# Office hours: when does a nanowire detector latch?

## Problem 1: The steady hotspot and its circuit

**Lecturer:** A constant source $I_b$ feeds two parallel branches. One is the nanowire, with inductance $L$ in series with the hotspot resistance $R_n$. The other is the shunt $R_L$. The wire carries $I$. The hotspot keeps its size at the current $I_{ss}$, with $0<I_{ss}<I_b$. Find the steady resistance, and the circuit equation for small deviations from it.

**Solution**

**Student:** The branches share one voltage, and the shunt carries $I_b-I$. So

$$L\frac{dI}{dt}+R_nI=R_L(I_b-I).$$

In the steady state $dI/dt=0$ and $I=I_{ss}$, which gives

$$R_{ss}=R_L\left(\frac{I_b}{I_{ss}}-1\right).$$

**Lecturer:** This is positive because $I_b>I_{ss}$. Now write $I=I_{ss}+i$ and $R_n=R_{ss}+r$, and drop the product $ir$.

**Student:** I get

$$L\frac{di}{dt}=-(R_L+R_{ss})\,i-I_{ss}\,r.$$

But why does the shunt add to the hotspot resistance? The two branches are in parallel.

**Lecturer:** They are in parallel for the source. The source current is constant, so it has no deviation. Whatever extra current $i$ flows in the wire must be missing from the shunt, and the deviation therefore runs round a single loop through both resistances. Their sum is

$$R_t=R_L+R_{ss}=\frac{R_LI_b}{I_{ss}}.$$

## Problem 2: A hotspot that responds at once

**Lecturer:** Let the hotspot grow above $I_{ss}$ and shrink below it:

$$\frac{dR_n}{dt}=a_1(I-I_{ss}),\qquad a_1>0.$$

Is the steady hotspot stable?

**Solution**

**Student:** I expect a runaway. More current makes more resistance, and more resistance makes more heat.

**Lecturer:** Follow the signs. A positive $i$ raises $r$, and the term $-I_{ss}r$ then drives $i$ down. The loop opposes the disturbance. Insert $i,r\propto e^{st}$ to see whether it also settles.

**Student:** The hotspot gives $sr=a_1i$, and the circuit gives $(Ls+R_t)i=-I_{ss}r$. Together,

$$Ls^2+R_ts+a_1I_{ss}=0.$$

The two roots have the sum $-R_t/L<0$ and the product $a_1I_{ss}/L>0$. If they are real, they are both negative. If they are a complex pair, their common real part is $-R_t/(2L)$.

**Lecturer:** So every small disturbance decays, for any positive $L$, $R_t$, $a_1$ and $I_{ss}$. The wire stays resistive, which is what we call stably latched.

**Student:** Then this model gives me no way to make the steady hotspot unstable.

**Lecturer:** Correct. What can do it is a delay in the response.

## Problem 3: Adding the thermal lag

**Lecturer:** Let the growth rate $v=dR_n/dt$ approach its target $a_1(I-I_{ss})$ with a thermal time $\tau$:

$$\tau\frac{dv}{dt}+v=a_1(I-I_{ss}).$$

Find the equation for the exponents $s$.

**Solution**

**Student:** I object to the choice of $v$. Why should the rate lag, and not the resistance itself?

**Lecturer:** Try your version. Let an undelayed resistance $R_h$ obey $dR_h/dt=a_1(I-I_{ss})$, and let the real one follow by $\tau\,dR_n/dt=R_h-R_n$. Differentiate the second equation.

**Student:** That gives

$$\tau\frac{d^2R_n}{dt^2}+\frac{dR_n}{dt}=\frac{dR_h}{dt}=a_1(I-I_{ss}).$$

It is the same equation as yours.

**Lecturer:** So the choice doesn't affect the result. Insert the exponentials again.

**Student:** Now $(\tau s^2+s)r=a_1i$, while the circuit still gives $(Ls+R_t)i=-I_{ss}r$. Eliminating $i$ leaves

$$(Ls+R_t)(\tau s^2+s)+a_1I_{ss}=0,$$

or, multiplied out,

$$L\tau s^3+(L+R_t\tau)s^2+R_ts+a_1I_{ss}=0.$$

All coefficients are positive, as before. Doesn't that settle stability again?

**Lecturer:** For a quadratic it does. For a cubic we need one more condition, and that is the next problem.

## Problem 4: The latching criterion

**Lecturer:** Divide the cubic by $L\tau$ and write it as $s^3+bs^2+cs+d=0$, with

$$b=\frac{L+R_t\tau}{L\tau},\qquad c=\frac{R_t}{L\tau},\qquad d=\frac{a_1I_{ss}}{L\tau}.$$

When do all three roots have negative real parts?

**Solution**

**Lecturer:** A real cubic has at least one real root. It can't be zero or positive here, since the left side would then be at least $d>0$. Call it $-p$, with $p>0$, and factor:

$$s^3+bs^2+cs+d=(s+p)(s^2+qs+m).$$

**Student:** Comparing coefficients gives $b=p+q$, $c=m+pq$ and $d=pm$. The last one makes $m$ positive, but $q$ could have either sign.

**Lecturer:** And $q$ decides the matter. The remaining two roots have the sum $-q$ and the positive product $m$, so their real parts are negative exactly when $q>0$. Now compute $bc-d$.

**Student:**

$$bc-d=(p+q)(m+pq)-pm=q\,(p^2+m+pq)=q\,(p^2+c).$$

The bracket is positive, so $q$ has the sign of $bc-d$.

**Lecturer:** Then stability means $bc>d$. Put the coefficients back and multiply by $L^2\tau^2$:

$$\boxed{R_t(L+R_t\tau)>L\tau a_1I_{ss},\qquad R_t=\frac{R_LI_b}{I_{ss}}}$$

If this holds, the steady hotspot is stable against small disturbances, and a wire that has settled there stays latched.

**Student:** And with the opposite inequality the detector resets?

**Lecturer:** It *can* reset. With $q<0$ the remaining roots have positive real parts. They can't be real, because we excluded positive real roots, so they describe an oscillation of growing amplitude about $R_{ss}$. If a swing brings $R_n$ to zero, the normal segment is gone. We take as a premise that the wire then stays superconducting until the next photon.

**Student:** You haven't shown that the swing gets that far.

**Lecturer:** No. We dropped $ir$, so the calculation shows the departure from the steady state and leaves the end point open. At equality $q=0$, and the linear equations give an oscillation of constant amplitude with $\omega^2=c=R_t/(L\tau)$.

## Problem 5: Limits for load, bias, lag and inductance

**Lecturer:** Turn the criterion into limits on the quantities a designer can change. Keep $a_1$ and $I_{ss}$ fixed throughout.

**Solution**

**Student:** There are too many letters for me to see what matters.

**Lecturer:** Two dimensionless groups are enough:

$$\rho=\frac{R_t\tau}{L},\qquad \kappa=\frac{a_1I_{ss}\tau^2}{L}.$$

Multiplying the criterion by $\tau/L^2$ turns it into $\rho(1+\rho)>\kappa$.

**Student:** The left side rises with $\rho$, so latching starts at the positive root of $\rho^2+\rho-\kappa=0$. In terms of resistance, the hotspot is stable for $R_t>R_c$, with

$$R_c=\frac{L}{2\tau}\left(\sqrt{1+\frac{4a_1I_{ss}\tau^2}{L}}-1\right).$$

Since $R_t=R_LI_b/I_{ss}$, the boundary load at a given bias is $R_{L,c}=R_cI_{ss}/I_b$. The boundary bias at a given load is $I_{ss}R_c/R_L$.

**Lecturer:** Add the condition from Problem 1. A steady hotspot needs $I_b>I_{ss}$, so latching needs

$$I_b>I_{ss}\max\left(1,\frac{R_c}{R_L}\right).$$

**Student:** And the lag? If heat leaves slowly, I would expect the wire to latch more readily.

**Lecturer:** Test that against the criterion. Collect the terms with $\tau$:

$$LR_t>\tau\,(a_1I_{ss}L-R_t^2).$$

**Student:** If the bracket is zero or negative, the hotspot is stable for every $\tau$. If it is positive, the hotspot is stable for $\tau<\tau_c$, with

$$\tau_c=\frac{LR_t}{a_1I_{ss}L-R_t^2}.$$

So a longer lag can remove the latch, but it can't create one. That is the reverse of what I expected.

**Lecturer:** It follows with $a_1$ and $I_{ss}$ fixed. If a change in heat escape alters them too, $\rho$ and $\kappa$ have to be evaluated again with the new values.

**Student:** Can I escape the latch by adding inductance?

**Lecturer:** Divide the criterion by $L$:

$$R_t+\frac{R_t^2\tau}{L}>\tau a_1I_{ss}.$$

More inductance lowers the left side, but never below $R_t$. If $R_t\ge\tau a_1I_{ss}$, no finite inductance makes the steady hotspot unstable.

## Problem 6: A WSi nanowire with slow phonon escape

**Lecturer:** Take a model WSi nanowire on silicon at a bath temperature of 0.9 K. The bias is 6 µA and the shunt is 50 Ω. Slow phonon escape enters through an assumed lag $\tau$ of 1 ns. The other assumed parameters at this temperature are $L$ = 1000 nH, $I_{ss}$ = 2 µA and $a_1$ = 200 Ω/(µA ns). Does the wire latch? May the shunt be raised to 150 Ω for a faster recovery?

**Solution**

**Student:** Where does the temperature enter?

**Lecturer:** Through the assumed $\tau$, $I_{ss}$ and $a_1$, which belong to this bath temperature. The results are therefore those of the model. Start with the present shunt.

**Student:** The loop resistance is $R_t$ = 150 Ω, of which the steady hotspot supplies 100 Ω. Then $\rho$ = 0.150 and $\kappa$ = 0.400. The left side is $\rho(1+\rho)$ = 0.172, which is less than $\kappa$. The criterion fails, so the steady hotspot is unstable and the detector can reset.

**Lecturer:** How fast does the wire leave the steady state?

**Student:** With $s=z/\tau$ the cubic becomes

$$z^3+(1+\rho)z^2+\rho z+\kappa=0.$$

Its real root is $z$ = −1.28. The other two describe an oscillation with a period of 11.3 ns, whose amplitude grows by a factor $e$ in 15.7 ns. Each period multiplies the amplitude by 2.06.

**Lecturer:** Now the recovery. Once $R_n=0$, the circuit equation is $L\,dI/dt=R_L(I_b-I)$, so the current returns to $I_b$ with the time constant $L/R_L$.

**Student:** That is 20 ns now, and 6.67 ns with the larger shunt. I would like to make the change.

**Lecturer:** Check the criterion first.

**Student:** The larger shunt gives $R_t$ = 450 Ω and $\rho$ = 0.450, while $\kappa$ is unchanged. Now $\rho(1+\rho)$ = 0.652, which exceeds $\kappa$. The steady hotspot is stable, and a wire that settles there stays latched. The shorter time constant is of no use to it, because $R_n$ doesn't return to zero.

**Lecturer:** Where is the boundary?

**Student:** The critical loop resistance is $R_c$ = 306 Ω. At this bias it corresponds to a shunt of 102 Ω, with a recovery time constant of 9.80 ns. To keep the steady hotspot unstable, the shunt must stay below that value and the time constant above it. With the original shunt, the latching bias is 12.2 µA, which is above the bias we use.

**Lecturer:** And what does the slow phonon escape do for the original design?

**Student:** The critical lag is $\tau_c$ = 0.397 ns. Our lag is longer, so the hotspot responds too late to settle. With a lag shorter than $\tau_c$ and the other parameters unchanged, the same wire would have a stable hotspot.

The shunt resistance $R_L$ at the stability boundary is plotted against the lag $\tau$, with $I_b$ = 6 µA, $L$ = 1000 nH, $I_{ss}$ = 2 µA and $a_1$ = 200 Ω/(µA ns) held fixed. The steady hotspot is stable above the curve and unstable below it, and the line of the original shunt meets the curve at $\tau_c$. At the assumed lag of 1 ns the curve passes between the two shunts, so only the larger one gives a stable hotspot.

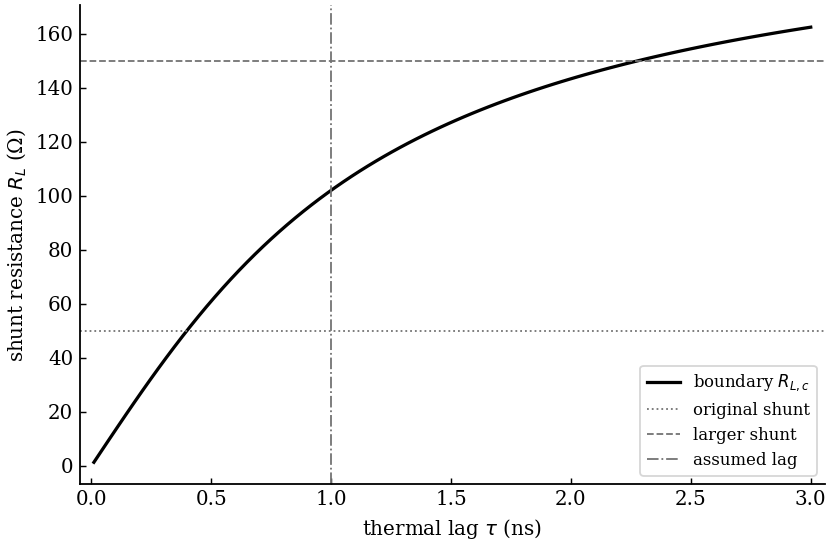

**Lecturer:** One last attempt to save the larger shunt: could you add inductance?

**Student:** I compare $R_t$ = 450 Ω with $\tau a_1I_{ss}$ = 400 Ω. The loop resistance is larger, so by Problem 5 no finite inductance makes the hotspot unstable. With $\tau$, $a_1$ and $I_{ss}$ fixed, I can lower the shunt or the bias instead.

**Lecturer:** Both lower $R_t=R_LI_b/I_{ss}$, and the steady hotspot loses its stability once $R_t$ falls below $R_c$.